# Spin–orbit matrices of f² and composition of the J = 4 levels

## Premises and conventions

1. Two equivalent electrons with $l=3$, $s=\tfrac12$ share one radial function. The state space is the antisymmetric configuration f²; other configurations and the non-spherical part of the host's field are left out.
2. The Hamiltonian is $H=H_{\rm el}+H_{\rm so}$. Here $H_{\rm el}$ is the Coulomb repulsion of the two electrons, and
$$H_{\rm so}=\zeta\,(\mathbf l_1\cdot\mathbf s_1+\mathbf l_2\cdot\mathbf s_2),\qquad \zeta>0 .$$
Angular momenta are in units of $\hbar$. Energies are given as wavenumbers, and the part common to all levels of f² is dropped.
3. Basis states are $|^{2S+1}L_J\rangle$, with $\mathbf L=\mathbf l_1+\mathbf l_2$, $\mathbf S=\mathbf s_1+\mathbf s_2$ and $\mathbf J=\mathbf L+\mathbf S$. The phase of each basis state is free. It is chosen below so that the off-diagonal elements are positive.

## Statements

**Statement 1 (spin–orbit matrices).** In units of $\zeta$, with the basis order given in brackets,

$$J=4\;({}^3H_4,{}^1G_4,{}^3F_4):\quad
\begin{pmatrix}-3&\sqrt{10/3}&0\\ \sqrt{10/3}&0&\sqrt{11/3}\\ 0&\sqrt{11/3}&\tfrac32\end{pmatrix}$$

$$J=2\;({}^3P_2,{}^1D_2,{}^3F_2):\quad
\begin{pmatrix}\tfrac12&3/\sqrt2&0\\ 3/\sqrt2&0&\sqrt6\\ 0&\sqrt6&-2\end{pmatrix}$$

$$J=6\;({}^3H_6,{}^1I_6):\;\begin{pmatrix}\tfrac52&\sqrt{3/2}\\ \sqrt{3/2}&0\end{pmatrix},\qquad
J=0\;({}^3P_0,{}^1S_0):\;\begin{pmatrix}-1&2\sqrt3\\ 2\sqrt3&0\end{pmatrix}$$

The levels ${}^3P_1$, ${}^3F_3$ and ${}^3H_5$ each have the single element $-\tfrac12$.

**Statement 2 (composition for J = 4).** Let $E(^3H)$, $E(^1G)$, $E(^3F)$ be the term energies under $H_{\rm el}$, and set
$$A=E(^3H)-3\zeta,\quad G=E(^1G),\quad B=E(^3F)+\tfrac32\zeta .$$
If $A\neq B$, the three $J=4$ energies are the roots of
$$E-G=\frac{10\,\zeta^2}{3(E-A)}+\frac{11\,\zeta^2}{3(E-B)} .$$
The weights of the basis states in the level of energy $E$ are
$$w_G=\left[1+\frac{10\,\zeta^2}{3(E-A)^2}+\frac{11\,\zeta^2}{3(E-B)^2}\right]^{-1},$$
$$w_H=\frac{10\,\zeta^2}{3(E-A)^2}\,w_G,\qquad w_F=\frac{11\,\zeta^2}{3(E-B)^2}\,w_G .$$

## Proof of Statement 1

### Step 1: the allowed levels

Exchange of the electrons multiplies the coupled orbital state by $(-1)^{2l-L}=(-1)^L$ and the coupled spin state by $(-1)^{1-S}$. The product must be $-1$, so $L+S$ is even. The terms are therefore ${}^1S$, ${}^3P$, ${}^1D$, ${}^3F$, ${}^1G$, ${}^3H$ and ${}^1I$. Coupling $L$ and $S$ to $J$ gives the basis lists of Statement 1.

### Step 2: diagonal elements and zeros

Multiplying out the right-hand side confirms the identity
$$\mathbf l_1\cdot\mathbf s_1+\mathbf l_2\cdot\mathbf s_2=\tfrac12\,\mathbf L\cdot\mathbf S+\tfrac12\,(\mathbf l_1-\mathbf l_2)\cdot(\mathbf s_1-\mathbf s_2).$$

The operator $\mathbf s_1-\mathbf s_2$ changes sign when the spins are exchanged. Triplet spin states are even under this exchange and the singlet is odd. The second term therefore has no element between two triplets or between two singlets; it can connect a triplet with a singlet.

The first term is diagonal in $L$, $S$ and $J$. From $\mathbf J^2=(\mathbf L+\mathbf S)^2$ it follows that
$$\langle H_{\rm so}\rangle=\frac{\zeta}{4}\,[J(J+1)-L(L+1)-S(S+1)] .$$

This vanishes for singlets. For triplets it gives:

| Level | Bracket | Element in $\zeta$ |
|---|---|---|
| ${}^3H_4$ | $20-30-2$ | $-3$ |
| ${}^3F_4$ | $20-12-2$ | $3/2$ |
| ${}^3H_6$ | $42-30-2$ | $5/2$ |
| ${}^3P_2$ | $6-2-2$ | $1/2$ |
| ${}^3F_2$ | $6-12-2$ | $-2$ |
| ${}^3P_0$ | $0-2-2$ | $-1$ |
| ${}^3P_1$, ${}^3F_3$, ${}^3H_5$ | $-2$ | $-1/2$ |

The element between ${}^3H_4$ and ${}^3F_4$ is zero, and so is that between ${}^3P_2$ and ${}^3F_2$.

### Step 3: eigenvalues from jj coupling

$H_{\rm so}$ is a sum of one-electron operators, so it is diagonal when each electron has a definite $j$. For one electron
$$\mathbf l\cdot\mathbf s=\tfrac12\left[j(j+1)-12-\tfrac34\right],$$
which is $-2$ for $j=\tfrac52$ and $\tfrac32$ for $j=\tfrac72$.

Two electrons of equal $j$ have exchange factor $(-1)^{2j-J}$. As $2j$ is odd, antisymmetry requires even $J$. For different $j$, one antisymmetric state exists for each $J$ from $|j-j'|$ to $j+j'$ and each $M$. Hence:

| jj configuration | $H_{\rm so}/\zeta$ | Allowed $J$ |
|---|---|---|
| $(\tfrac52)^2$ | $-4$ | 0, 2, 4 |
| $(\tfrac52,\tfrac72)$ | $-\tfrac12$ | 1, 2, 3, 4, 5, 6 |
| $(\tfrac72)^2$ | $3$ | 0, 2, 4, 6 |

For given $J$ and $M$, the LS states and the jj states span the same space. The LS matrix must therefore have the jj values as its eigenvalues.

### Step 4: the off-diagonal elements

**J = 4.** Let $\alpha=\langle{}^3H_4|H_{\rm so}|{}^1G_4\rangle/\zeta$ and $\beta=\langle{}^3F_4|H_{\rm so}|{}^1G_4\rangle/\zeta$. The trace is $-3+0+\tfrac32=-\tfrac32$, equal to the eigenvalue sum $-4-\tfrac12+3$.

The sum of the principal $2\times2$ minors equals the sum of pairwise eigenvalue products:
$$-\tfrac92-|\alpha|^2-|\beta|^2=2-12-\tfrac32=-\tfrac{23}{2}
\;\Rightarrow\;|\alpha|^2+|\beta|^2=7 .$$

The determinant equals the product of the eigenvalues:
$$3|\beta|^2-\tfrac32|\alpha|^2=(-4)(-\tfrac12)(3)=6 .$$

Inserting $|\beta|^2=7-|\alpha|^2$ gives $21-\tfrac92|\alpha|^2=6$. Thus $|\alpha|^2=\tfrac{10}{3}$ and $|\beta|^2=\tfrac{11}{3}$.

**J = 2.** Let $\alpha'$ and $\beta'$ be the elements that connect ${}^1D_2$ with ${}^3P_2$ and ${}^3F_2$. The eigenvalues are the same three, so
$$-1-|\alpha'|^2-|\beta'|^2=-\tfrac{23}{2},\qquad 2|\alpha'|^2-\tfrac12|\beta'|^2=6 .$$
The first equation gives $|\beta'|^2=\tfrac{21}{2}-|\alpha'|^2$. The second then becomes $\tfrac52|\alpha'|^2=\tfrac{45}{4}$. Thus $|\alpha'|^2=\tfrac92$ and $|\beta'|^2=6$.

**J = 6 and J = 0.** A $2\times2$ matrix with one zero on its diagonal has determinant $-|\gamma|^2$, where $\gamma$ is its off-diagonal element. For $J=6$ the eigenvalues $-\tfrac12$ and $3$ give $|\gamma|^2=\tfrac32$. For $J=0$ the eigenvalues $-4$ and $3$ give $|\gamma|^2=12$. The traces $\tfrac52$ and $-1$ agree with the eigenvalue sums.

**Signs.** In each matrix every triplet is linked to the one singlet and to no other triplet. Multiplying each triplet state by a suitable phase factor makes its link real and positive and changes no other link. This completes Statement 1. ∎

## Proof of Statement 2

$H_{\rm el}$ commutes with $\mathbf L$ and $\mathbf S$, and each pair $(L,S)$ occurs once in f². Hence $H_{\rm el}$ adds the term energies to the diagonal. With $a=\sqrt{10/3}\,\zeta$ and $b=\sqrt{11/3}\,\zeta$, the amplitudes obey
$$(E-A)v_H=a\,v_G,\qquad (E-G)v_G=a\,v_H+b\,v_F,\qquad (E-B)v_F=b\,v_G .$$

Suppose $E=A$. The first equation gives $v_G=0$, the third gives $v_F=0$ because $A\neq B$, and the second gives $v_H=0$. No eigenvector remains. The same argument excludes $E=B$. Division is therefore allowed:
$$v_H=\frac{a}{E-A}\,v_G,\qquad v_F=\frac{b}{E-B}\,v_G .$$

If $v_G$ vanished, all amplitudes would vanish, so $v_G\neq0$. Inserting $v_H$ and $v_F$ in the second equation and dividing by $v_G$ yields the energy equation. Normalisation, $|v_H|^2+|v_G|^2+|v_F|^2=1$, yields the weights. ∎

**Position of the roots.** Let $A<B$ and define
$$f(E)=E-G-\frac{a^2}{E-A}-\frac{b^2}{E-B}.$$
Its derivative $1+a^2/(E-A)^2+b^2/(E-B)^2$ is positive. On each of the intervals $E<A$, $A<E<B$ and $E>B$, $f$ rises from $-\infty$ to $+\infty$. Each interval thus holds one root: $E_1<A<E_2<B<E_3$.

## Check in the jj limit

Without $H_{\rm el}$, $A=-3\zeta$, $G=0$ and $B=\tfrac32\zeta$. Inserting $E/\zeta=-4,-\tfrac12,3$ in the weight formulas gives fractions with the common denominator 147. Their numerators are:

| $E/\zeta$ | ${}^3H_4$ | ${}^1G_4$ | ${}^3F_4$ |
|---|---|---|---|
| $-4$ | 110 | 33 | 4 |
| $-\tfrac12$ | 32 | 60 | 55 |
| $3$ | 5 | 54 | 88 |

The Landé factor tests these weights. Take the spin factor as 2, so that the magnetic operator is $\mathbf L+2\mathbf S=\mathbf J+\mathbf S$. It is diagonal in $L$ and $S$, and the projection theorem gives
$$g=1+\frac{J(J+1)+S(S+1)-L(L+1)}{2J(J+1)} .$$
This is $\tfrac45$ for ${}^3H_4$, $1$ for ${}^1G_4$ and $\tfrac54$ for ${}^3F_4$. A mixed level therefore has
$$g=\tfrac45w_H+w_G+\tfrac54w_F .$$

The first row of the table gives $\tfrac67$, and the last gives $\tfrac87$. In jj coupling, two electrons with the same $j$ have the moment operator $g_j(\mathbf j_1+\mathbf j_2)=g_j\mathbf J$ within their configuration, so $g=g_j$. The one-electron Landé formula with $l=3$ gives $g_{5/2}=\tfrac67$ and $g_{7/2}=\tfrac87$, in agreement.

## Term energies from Slater parameters

The addition theorem expands the Coulomb repulsion in scalar products $\mathbf C^{(k)}(1)\cdot\mathbf C^{(k)}(2)$ of normalised spherical harmonics. The radial factor $r_<^k/r_>^{k+1}$, averaged over the common radial function and multiplied by the Coulomb constant, defines the Slater parameter $F^k$.

The coupled orbital state $|(ll)L\rangle$ already has exchange symmetry $(-1)^L$, so one expectation value contains both the direct and the exchange part. The theorem for scalar products of tensor operators in coupled states gives
$$E(L)=\sum_{k=2,4,6}f_k(L)\,F^k,\qquad
f_k(L)=(-1)^L\,49\begin{pmatrix}3&k&3\\0&0&0\end{pmatrix}^{2}\begin{Bmatrix}3&3&L\\3&3&k\end{Bmatrix}.$$
The round bracket is a 3j symbol, which vanishes for odd $k$ and for $k>6$. The curly bracket is a 6j symbol. The term $k=0$ has $f_0=1$ for every $L$ and belongs to the dropped common energy. The coefficients are:

| Term | $f_2$ | $f_4$ | $f_6$ |
|---|---|---|---|
| ${}^3H$ | −0.1111 | −0.04683 | −0.001766 |
| ${}^1G$ | −0.1333 | 0.08907 | 0.01060 |
| ${}^3F$ | −0.04444 | −0.03030 | −0.03885 |

## Numerical illustration: a model of Pr³⁺ in LaF₃

The dopant ion is modelled as a spherical f² ion whose Slater parameters are reduced by the host. All parameters are assumed, so the results belong to the model and not to the material:

- unreduced Slater parameters $F^2_0=$ 80000 cm⁻¹, $F^4_0=$ 60000 cm⁻¹ and $F^6_0=$ 40000 cm⁻¹ (assumed);
- a common reduction factor $\rho=$ 0.85 (assumed), with $F^k=\rho F^k_0$;
- a spin–orbit parameter $\zeta=$ 750 cm⁻¹ (assumed).

The reduced parameters are $F^2=$ 68000 cm⁻¹, $F^4=$ 51000 cm⁻¹ and $F^6=$ 34000 cm⁻¹. The term energies follow as
$E(^3H)=$ −10004 cm⁻¹, $E(^1G)=$ −4163.7 cm⁻¹ and $E(^3F)=$ −5888.6 cm⁻¹.

The diagonal elements of the $J=4$ matrix are then
$A=$ −12254 cm⁻¹, $G=$ −4163.7 cm⁻¹ and $B=$ −4763.6 cm⁻¹. The off-diagonal elements are $a=$ 1369 cm⁻¹ and $b=$ 1436 cm⁻¹.

Solving the energy equation and inserting its roots in the weight formulas gives the following levels. Energies are measured from the lowest $J=4$ level.

| Level | Energy (cm⁻¹) | ${}^3H_4$ (%) | ${}^1G_4$ (%) | ${}^3F_4$ (%) | $g$ |
|---|---|---|---|---|---|
| 1 | 0 | 97.1 | 2.81 | 0.0970 | 0.8060 |
| 2 | 6665 | 1.57 | 34.6 | 63.8 | 1.156 |
| 3 | 9614 | 1.33 | 62.6 | 36.1 | 1.088 |

In this model each level has one component with a weight above one half: ${}^3H_4$ in level 1, ${}^3F_4$ in level 2 and ${}^1G_4$ in level 3. The direct element between ${}^3H_4$ and ${}^3F_4$ is zero, so these two states mix through ${}^1G_4$.

At what spin–orbit strength does the main component of level 3 change from ${}^1G_4$ to ${}^3F_4$? The figure shows the three weights in this level against $\zeta$, with the Slater parameters held at $F^2=$ 68000 cm⁻¹, $F^4=$ 51000 cm⁻¹ and $F^6=$ 34000 cm⁻¹. The curves of ${}^1G_4$ and ${}^3F_4$ cross at $\zeta\approx$ 1520 cm⁻¹, well above the model value, while the weight of ${}^3H_4$ stays small throughout.

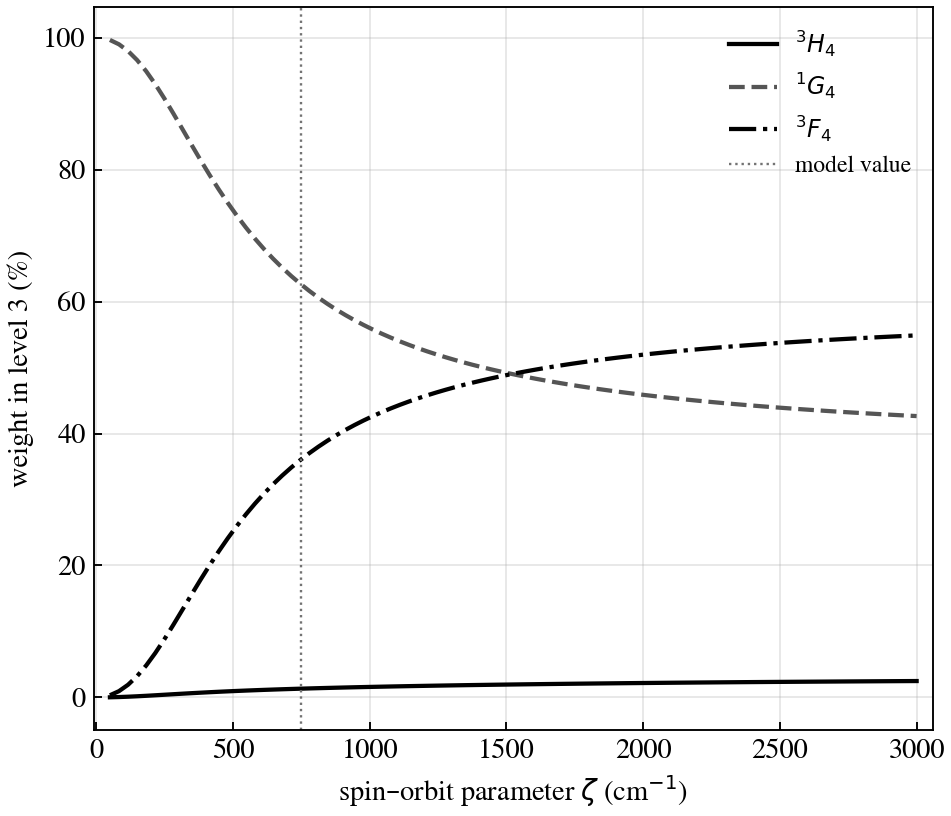

